Second-order ferroelectric transition: Curie-Weiss law, rule of two and specific-heat jump

An oxide layer between two metal plates changes its permittivity, its remanent charge and its specific heat when it passes through a ferroelectric transition. If the transition is of second order, three coefficients fix all three changes. This tutorial derives them and then applies them to a model capacitor oxide with a small Curie constant, where the background permittivity has to be kept apart from the ferroelectric part.

1. Premises and conventions

(a) The layer is homogeneous and forms a single domain. Its ferroelectric polarisation P lies along one axis, normal to the plates. P is measured in C/m² and may have either sign.

(b) The high-temperature phase has a symmetry operation that turns P into −P. The free energy at zero field is therefore even in P.

(c) The plates are identical ideal metal electrodes in direct contact with the oxide. For a voltage V across a thickness d the field in the oxide is E = V/d. Short-circuited plates give E = 0, whatever the value of P.

(d) The mechanical conditions, for example zero stress, are held fixed. All coefficients below belong to those conditions.

(e) Besides P, the oxide has a linear polarisation ε0(εb − 1)E, where the background permittivity εb does not depend on temperature. The displacement is thus D = ε0 εb E + P.

(f) Per unit volume, the potential at given field E and absolute temperature T is

G(P; E, T) = F0(T) + ½ a0 (T − Tc) P² + ¼ b P⁴ − E P − ½ ε0 (εb − 1) E²   (1)

Here a0 > 0, b > 0 and Tc > 0 are constants, and F0 has a continuous second derivative. Ending the series at the fourth power is part of the premise.

(g) In equilibrium, P minimises G at fixed E and T. When a small field is applied below Tc, P follows the minimum in which it started.

The ferroelectric susceptibility is defined at constant temperature and vanishing field:

χ = (1/ε0) (∂P/∂E)_T at E → 0   (2)

From (e), the relative permittivity for a small signal is εr = (1/ε0) ∂D/∂E = εb + χ. The abbreviation A = a0(T − Tc) is used throughout. A is positive above Tc and negative below it.

2. Spontaneous polarisation

Set E = 0 in (1). Completing the square in P² gives

G − F0 = (b/4) (P² + A/b)² − A²/(4b)   (3)

Expanding the right side confirms this: the square yields ¼bP⁴ + ½AP² + A²/(4b), and the last term cancels.

Above Tc, and at Tc itself, A/b is not negative. The bracket in (3) is then smallest at P = 0, so the layer has no spontaneous polarisation.

Below Tc, A/b is negative. The square can now reach its lowest possible value, zero, and it does so at P² = −A/b. The minima are therefore P = +Ps and P = −Ps, with

Ps² = a0 (Tc − T)/b   (T < Tc)   (4)

The two minima have equal energy, A²/(4b) below that of the state P = 0. As T rises to Tc, Ps falls continuously to zero. Equation (4) also shows that Ps², plotted against T, is a straight line of slope −a0/b that meets the axis at Tc.

3. Curie-Weiss law and rule of two

With a field applied, the minimum condition ∂G/∂P = 0 reads

E = A P + b P³   (5)

The background term in (1) does not contain P and drops out. Differentiating (5) at constant T gives

(∂E/∂P)_T = A + 3 b P²   (6)

The susceptibility is the reciprocal of this slope, divided by ε0 and taken at the zero-field value of P.

Above Tc, that value is P = 0, and the slope is A = a0(T − Tc). Hence

χ = C/(T − Tc)   with C = 1/(ε0 a0)   (T > Tc)   (7)

This is the Curie-Weiss law. C is the Curie constant, and its unit is the kelvin.

Below Tc, that value is P² = Ps² = −A/b. Since A = −|A| here, the slope becomes −|A| + 3|A| = 2|A| = 2a0(Tc − T), which is positive, as it must be at a minimum. Hence

χ = C/[2(Tc − T)]   (T < Tc)   (8)

At equal distances from Tc, the susceptibility above the transition is twice that below it. This is the rule of two. In a plot of 1/χ against T, the two branches are straight lines with slopes 1/C and −2/C, and both reach zero at Tc.

The origin of the factor is visible in (6). The quadratic term alone would give the slope A, which is negative below Tc. The quartic term adds 3bPs² = 3|A|, and the sum has twice the magnitude of A.

4. The rule applies to χ, not to εr

A capacitance measurement yields εr = εb + χ. Let t > 0 be the distance from Tc on either side. The ratio of the permittivities above and below is

(εb + C/t)/(εb + C/(2t)) = 2 − εb/(εb + C/(2t))   (9)

Multiplying both sides by the denominator verifies this. Since εb is positive, the ratio is smaller than 2. It approaches 2 as t → 0 and 1 as t grows without limit.

On the upper side, the ferroelectric part equals the background at t = C/εb. A small Curie constant therefore confines the region in which χ dominates to a narrow interval around Tc. To test the rule of two, εb must first be subtracted from εr.

5. How small must the test signal be?

Definition (2) refers to a vanishing field, whereas a measurement uses a finite one. Suppose that the field is switched between +E and −E and that the quotient [P(E) − P(−E)]/(2E) is recorded, with P staying on one branch.

At a fixed temperature other than Tc, introduce the scale Pm = √(|A|/b) and the pure numbers y = P/Pm and e = E/(|A| Pm). Their use turns (5) into

y + y³ = e   above Tc
y³ − y = e   below Tc

Above Tc, the solution near y = 0 is y = e − e³ plus terms of order e⁵, because y³ equals e³ to that order. The quotient, in units of 1/|A|, is y/e = 1 − e² to this order.

Below Tc, start from the minimum y = 1 and write y = 1 + x. Then 2x + 3x² + x³ = e. Insert x = c1 e + c2 e² + c3 e³ and compare powers:

order e:   2 c1 = 1, so c1 = 1/2
order e²:  2 c2 + 3 c1² = 0, so c2 = −3/8
order e³:  2 c3 + 6 c1 c2 + c1³ = 0, so c3 = 1/2

The even term cancels between +E and −E. The quotient is c1 + c3 e² = ½(1 + e²) to this order.

The departure from linear response is thus governed by one number,

η = e² = b E²/|A|³   (10)

A finite signal lowers the measured response above Tc by the fraction η and raises it below Tc by the same fraction. The measured ratio is 2(1 − 2η) to first order in η. Since |A|³ varies as the cube of the distance from Tc, halving that distance requires a field smaller by the factor 2√2 for the same η.

6. Entropy and the absence of latent heat

Return to E = 0 and insert the equilibrium polarisation into (3). The equilibrium potential is

G = F0   above Tc
G = F0 − a0² (Tc − T)²/(4b)   below Tc   (11)

The entropy per volume is S = −dG/dT at constant field. Differentiating (11) gives

S = −F0′(T)   above Tc
S = −F0′(T) − a0² (Tc − T)/(2b)   below Tc   (12)

By (4), the second term of the lower line is −½ a0 Ps²: polar order lowers the entropy. This term vanishes as T → Tc, so the entropy has the same value on both sides. The latent heat per volume is Tc times the entropy step. The step is zero, and so is the latent heat.

7. The specific-heat jump

The specific heat per volume at constant field is c = T dS/dT. Write c0(T) = −T F0″(T) for the part that comes from F0. Then (12) gives

c = c0(T)   above Tc
c = c0(T) + a0² T/(2b)   below Tc   (13)

The sign deserves care. The entropy term in (12) is negative, but it rises towards zero on heating, so its contribution to c is positive. Because F0″ is continuous, c0 has no step at Tc. The specific heat just below Tc exceeds that just above by

Δc = a0² Tc/(2b)   (14)

The heat needed to remove the polar order is spread over temperature. On heating from Tc − t to Tc, the excess over c0 is the integral of a0²T/(2b), which equals a0² t (2Tc − t)/(4b). It goes to zero with t, in agreement with the missing latent heat.

Equation (14) can be written in terms of electrical quantities. Let m = a0/b be the magnitude of the slope of Ps² against T, from (4). With a0 = 1/(ε0 C),

Δc = m Tc/(2 ε0 C)   (15)

The jump follows from Tc, the Curie constant and the slope of Ps², without a further parameter. For given m and Tc, a smaller Curie constant means a larger jump.

8. Constant temperature or constant entropy

The factor 2 was derived at constant temperature. If the signal is so fast that no heat enters or leaves the layer, but P still stays in equilibrium with E at the momentary temperature, the entropy is constant instead.

For any P, the entropy is S = −∂G/∂T = −F0′ − ½ a0 P². Setting its change to zero gives

(c0/T) dT − a0 P dP = 0, so dT = (a0 T P/c0) dP

The change of field follows from (5), now with T free to vary:

dE = (A + 3bP²) dP + a0 P dT = [A + 3bP² + a0² T P²/c0] dP

Above Tc, P = 0 and the additional term vanishes, so (7) is unchanged. Below Tc, P² = a0(Tc − T)/b, and the slope is

(∂E/∂P)_S = 2 a0 (Tc − T) [1 + a0² T/(2 b c0)]   (16)

At equal distances from Tc, the ratio of the susceptibilities above and below is therefore

2 [1 + a0² T/(2 b c0)]   (17)

where T and c0 belong to the lower temperature. As T → Tc, this ratio tends to 2(1 + Δc/c0). The same quantity that sets the specific-heat jump thus sets the deviation from the factor 2.

9. From measurements to coefficients

The results give a direct order of evaluation:

Step 1. Subtract εb from the small-signal εr to obtain χ.
Step 2. Plot 1/χ against T above the transition. The intercept is Tc and the slope is 1/C, so a0 = 1/(ε0 C).
Step 3. Plot Ps² against T below the transition. The slope has magnitude m, so b = a0/m.
Step 4. Compare the slope of 1/χ below Tc with −2/C, and the specific-heat step with (15). Neither comparison has an adjustable parameter left.

10. Numerical illustration: a model capacitor oxide with a small Curie constant

Consider a model ferroelectric oxide layer in an on-chip capacitor that meets the premises of Section 1. All its material parameters are assumed:

Transition temperature Tc: 300 K
Curie constant C: 5 K
Background permittivity εb: 10
Spontaneous polarisation at 10 K below Tc: 0.0005 C/m²
Specific heat c0 per volume: 2.5 J/(cm³ K), taken as constant

The layer is 100 nm thick, and the test voltage is switched between plus and minus 0.01 V. Measurements are made 1 K above and 1 K below Tc.

Coefficients. From (7), a0 = 1/(ε0 C) = 2.26 × 10¹⁰ V m/(C K). From (4), b = a0(Tc − T)/Ps² = 9.04 × 10¹⁷ V m⁵/C³.

Spontaneous polarisation. At 1 K below Tc, (4) gives Ps = 1.58 × 10⁻⁴ C/m².

Susceptibility. Equation (7) gives χ = 5.00 on the upper side, and (8) gives χ = 2.50 on the lower side. Their ratio is 2.

Permittivity. Adding εb yields εr = 15.0 above and εr = 12.5 below. The ratio of these totals is 1.20, which is smaller than 2, as (9) requires. On the upper side, the ferroelectric part equals the background at C/εb = 0.500 K from Tc.

How close to Tc must the layer be measured before the uncorrected permittivity shows the rule of two? The plot gives the ratio of εr above Tc to εr below it at equal distances t, with C = 5 K and εb = 10 held fixed, and marks the susceptibility ratio of 2 for comparison. At t = C/εb the permittivity ratio is only 1.33; it approaches 2 only much closer to Tc and falls towards 1 far from it.

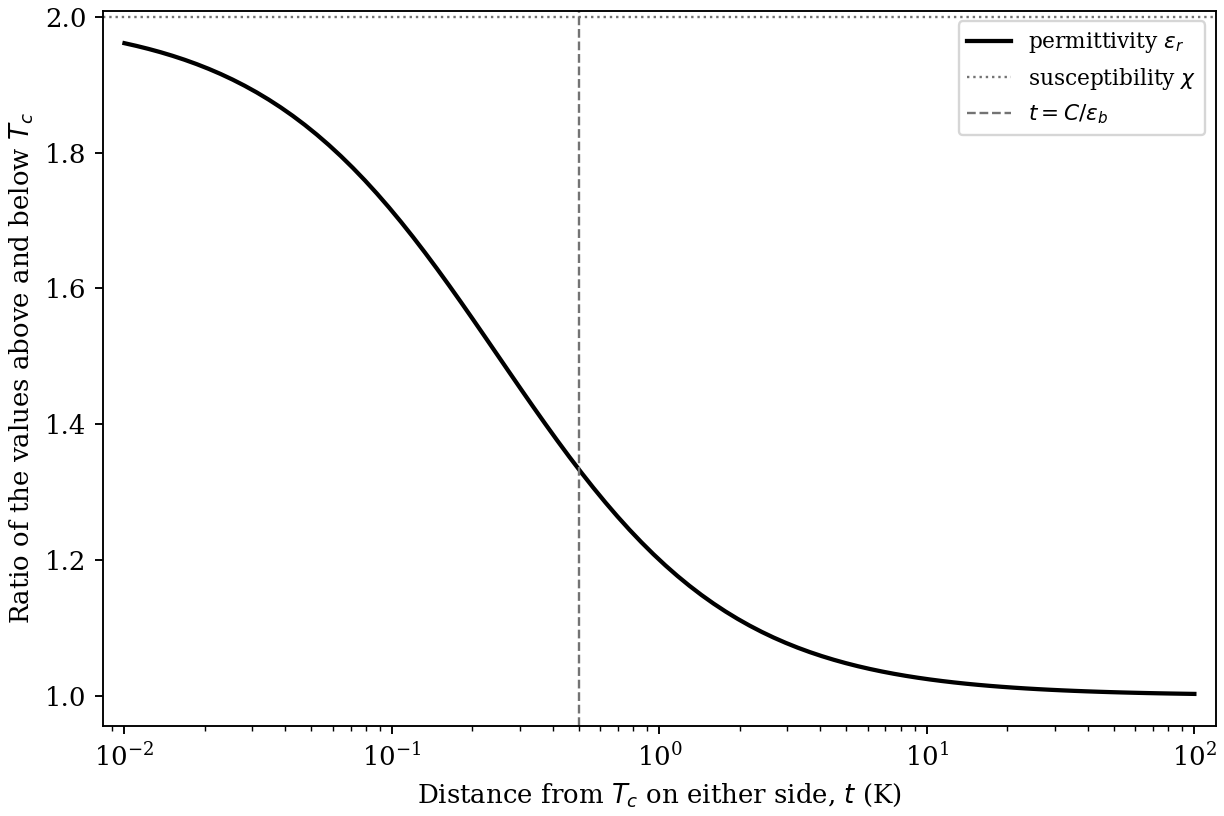

Test signal. The field amplitude is V/d = 1.00 × 10⁵ V/m, and (10) gives η = 7.84 × 10⁻⁴. Solving the cubic equation (5) numerically at both signs of the field gives a measured susceptibility ratio of 1.9969, in agreement with 2(1 − 2η).

Specific heat. Equation (14) gives Δc = 0.0847 J/(cm³ K), which is 3.39 percent of c0. The specific heat drops by this amount when the layer is heated through Tc, and no latent heat is taken up.

Constant entropy. For a signal that exchanges no heat, (17) gives a susceptibility ratio of 2.07 instead of 2, in the limit of vanishing field.

In this model layer, the uncorrected permittivity ratio of 1.20 and the susceptibility ratio of 2 describe the same transition. The difference between them comes entirely from the background εb.